# Uniform potential in the macaroni scale length: what it costs in a solid core

A gate-all-around cell has a silicon shell $a<r<R$, a core filler $r<a$, and a gate at radius $R_g$. Its axial scale length is

$$\lambda_0^2=\frac{\left[\varepsilon_s(R^2-a^2)+\varepsilon_f a^2\right]L}{2\,\varepsilon_{ox}},\qquad L=\ln\frac{R_g}{R}.$$

Two assumptions lie behind this formula: the potential is uniform across shell and filler, and the gate dielectric carries no axial flux. This page drops the first and keeps the second. For a solid silicon core, $a=0$, the first correction is

$$\boxed{\lambda^2\simeq\lambda_0^2+\frac{R^2}{8}}$$

In the model cell below it raises $\lambda$ by 10.0 %.

## Conventions and premises

- $\varepsilon_s$, $\varepsilon_f$ and $\varepsilon_{ox}$ are the relative permittivities of silicon, filler and gate dielectric.
- The gate is continuous along $z$ and held at one potential. Fixed charge does not vary with $z$, and mobile charge is neglected.
- $\varphi(r,z)$ is the potential minus the solution far from the channel ends. The fixed charge cancels in this difference, so $\varphi$ obeys the charge-free equation and vanishes at $r=R_g$.
- $\lambda$ is the longest decay length among solutions of the form $\varphi=f(r)\,e^{-z/\lambda}$.

## Where the assumption enters

Without axial flux in the dielectric, $r\,\partial_r\varphi$ is constant there. Matching to the surface value $\varphi(R)$ and to zero at the gate gives

$$\varphi(r)=\varphi(R)\,\frac{\ln(R_g/r)}{L},\qquad R<r<R_g.$$

The radial flux entering the dielectric, per unit length and per radian, is therefore $\varepsilon_{ox}\varphi(R)/L$.

Inside $r<R$, integrate the charge-free equation over the cross-section. The radial flux is continuous at $r=a$, so what remains is the flux at the surface:

$$\frac{d^2}{dz^2}\int_0^R \varepsilon(r)\,\varphi\,r\,dr=\frac{\varepsilon_{ox}}{L}\,\varphi(R).$$

Uniformity has not been used yet. The left side contains the potential averaged over the section, weighted with permittivity. The right side contains the potential at the surface. These are two different quantities, and the equation alone does not close.

The assumption closes it by setting $\varphi(r)=\varphi(R)$ under the integral. Then

$$\int_0^R\varepsilon(r)\,r\,dr=\tfrac12\left[\varepsilon_s(R^2-a^2)+\varepsilon_f a^2\right],$$

and $\lambda_0^2$ follows. As $a\to R$ at fixed $R$ and $R_g$, the bracket tends to $\varepsilon_f R^2$. With $\varepsilon_f<\varepsilon_s$, the filler thus sets the lower bound that thinning the shell can reach in this formula.

## The solid core without the assumption

Set $a=0$. The filler disappears from the problem, and

$$\lambda_0^2=\frac{\varepsilon_s R^2 L}{2\,\varepsilon_{ox}}.$$

Write $\bar\varphi=(2/R^2)\int_0^R\varphi\,r\,dr$ for the section average. For a solution that decays as $e^{-z/\lambda}$, the flux balance becomes

$$\lambda^2=\lambda_0^2\,\frac{\bar\varphi}{\varphi(R)}.$$

The whole effect of non-uniformity is this one ratio. To find it, use the radial equation

$$\frac1r\frac{d}{dr}\left(r\frac{df}{dr}\right)=-\frac{f}{\lambda^2}.$$

To lowest order, replace $f$ on the right by its surface value. Integrating twice, with a finite slope on the axis, gives

$$f(r)\simeq f(R)\left[1+\frac{R^2-r^2}{4\lambda^2}\right].$$

The deviation is larger inside the core than at its surface. Averaging over the section, where the mean of $r^2$ is $R^2/2$, yields

$$\frac{\bar\varphi}{\varphi(R)}\simeq1+\frac{R^2}{8\lambda^2}.$$

Insert this in the flux balance. In the small term $\lambda_0^2R^2/(8\lambda^2)$, the ratio $\lambda_0^2/\lambda^2$ may be set to 1 at this order. The result is $\lambda^2\simeq\lambda_0^2+R^2/8$.

The added term contains neither a permittivity nor the gate radius. Its relative size does:

$$\frac{R^2}{8\lambda_0^2}=\frac{\varepsilon_{ox}}{4\,\varepsilon_s L}.$$

This is the expansion parameter. It grows when the dielectric is made thinner relative to the core, or when its permittivity is raised.

## Check against the full radial solution

The radial solution that is finite on the axis is $f(r)=J_0(r/\lambda)$. With $x=R/\lambda$, flux continuity at the surface requires

$$x\,\frac{J_1(x)}{J_0(x)}=B,\qquad B=\frac{\varepsilon_{ox}}{\varepsilon_s L}.$$

Between $x=0$ and the first zero of $J_0$, the product $xJ_1$ rises while $J_0$ falls and stays positive. The left side therefore climbs from zero without bound, and there is one root in this interval. It is the smallest positive root, so it gives the longest decay length.

The average-to-surface ratio of this solution is

$$\frac{\bar\varphi}{\varphi(R)}=\frac{2J_1(x)}{xJ_0(x)}=1+\frac{x^2}{8}+\frac{x^4}{48}+\dots$$

The second term confirms the correction. Carrying the third term through the flux balance gives the next order:

$$\lambda^2=\lambda_0^2+\frac{R^2}{8}+\frac{R^4}{3\cdot 8^2\,\lambda_0^2}+\dots$$

The new term is positive, so the first correction moves $\lambda$ in the right direction and, for a small expansion parameter, stops short of the full value.

## Size in a solid silicon cell

Take a core of radius $R=$ 30 nm with $a=0$, surrounded by 15 nm of gate dielectric. The static permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The gate stack is modelled as one uniform dielectric with an assumed relative permittivity of 4. The lengths below are therefore those of the model cell.

| Quantity | Value |
|---|---|
| $\lambda_0^2$, uniform potential | 534 nm² |
| First correction $R^2/8$ | 112 nm² |
| Correction relative to $\lambda_0^2$ | 21.1 % |
| $\lambda_0$ | 23.1 nm |
| $\lambda$ with the first correction | 25.4 nm |
| $\lambda$ from the Bessel condition | 25.6 nm |

The first correction supplies 94.1 % of the difference in $\lambda^2$ between the uniform-potential formula and the Bessel condition.

The profile shows where the difference comes from. In the full radial solution, the deviation on the axis is $1/J_0(x)=$ 1.46 times the deviation at the surface. The uniform-potential formula sets this factor to 1.

The shift in $\lambda$ acts through an exponential. Consider a disturbance with the same amplitude at $z=0$ in both estimates, and follow it for 50 nm under the gate. With $\lambda_0$, a fraction 0.115 remains. With the first correction, the fraction is 0.140, which is larger by a factor of 1.22. The uniform-potential formula thus underestimates how far the disturbance reaches along the channel.

## Dependence on dielectric thickness

Keep the core and both permittivities, and change the dielectric thickness alone:

| Dielectric (nm) | $\lambda_0$ (nm) | With $R^2/8$ (nm) | Bessel condition (nm) | $R^2/(8\lambda_0^2)$ (%) |
|---|---|---|---|---|
| 10 | 19.5 | 22.2 | 22.4 | 29.7 |
| 15 | 23.1 | 25.4 | 25.6 | 21.1 |
| 20 | 25.9 | 28.0 | 28.1 | 16.7 |

Thinning the dielectric shortens $\lambda$ in all three columns, but the uniform-potential formula overstates the gain. Its limit for $L\to0$ at fixed $R$ makes this plain: $\lambda_0$ goes to zero. In the Bessel condition, $B$ then grows without bound and $x$ approaches the first zero of $J_0$, at 2.405. The decay length tends to 0.416 $R$. Even a gate directly on the silicon surface leaves a finite scale length, proportional to the core radius.

The first correction gives $R/\sqrt8=$ 0.354 $R$ in the same limit. It restores a finite value but not the right one, since the expansion parameter diverges there.

The limit $L\to0$ separates the three estimates of $\lambda$, plotted here against the dielectric thickness for a core radius of 30 nm and relative permittivities of 11.7 for silicon and 4 for the dielectric. At the thick end, the first correction nearly coincides with the Bessel condition. Toward zero thickness, the Bessel curve comes down to its limit at 12.5 nm, the first correction ends somewhat below it, and $\lambda_0$ drops toward zero.

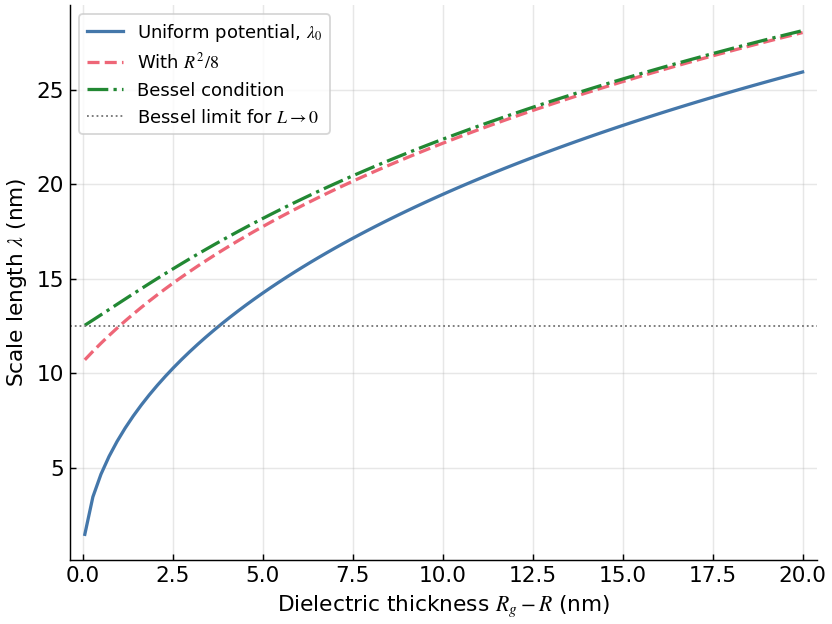

## A trap: using the axis instead of the section

A tempting shortcut assumes a parabola, $f=f(0)\left(1-\beta r^2\right)$, and satisfies the radial equation on the axis alone. This fixes $\beta=1/(4\lambda^2)$. Flux continuity at the surface then reads

$$\frac{x^2/2}{1-x^2/4}=B,\qquad\text{so}\qquad \lambda^2=\lambda_0^2+\frac{R^2}{4}.$$

The correction comes out twice too large. The reason is the quartic term of the profile,

$$J_0(r/\lambda)=1-\frac{r^2}{4\lambda^2}+\frac{r^4}{8^2\lambda^4}-\dots$$

It reduces the slope at $r=R$ by the relative amount $x^2/8$. That is the same order as the correction being sought, so the quartic term cannot be dropped from the surface flux. The section average avoids the problem: it uses the integrated flux balance, which holds for any profile, and needs the parabola only for the ratio $\bar\varphi/\varphi(R)$.

For the model cell, the shortcut gives $\lambda=$ 27.5 nm, above the 25.6 nm of the Bessel condition.

## What to use

For a solid core under the premises above, use $\lambda^2=\lambda_0^2+R^2/8$ when $\varepsilon_{ox}/(4\varepsilon_sL)$ is small compared with 1. Otherwise solve $xJ_1(x)=B\,J_0(x)$ for its smallest positive root and set $\lambda=R/x$. Both routes still leave out axial flux in the gate dielectric.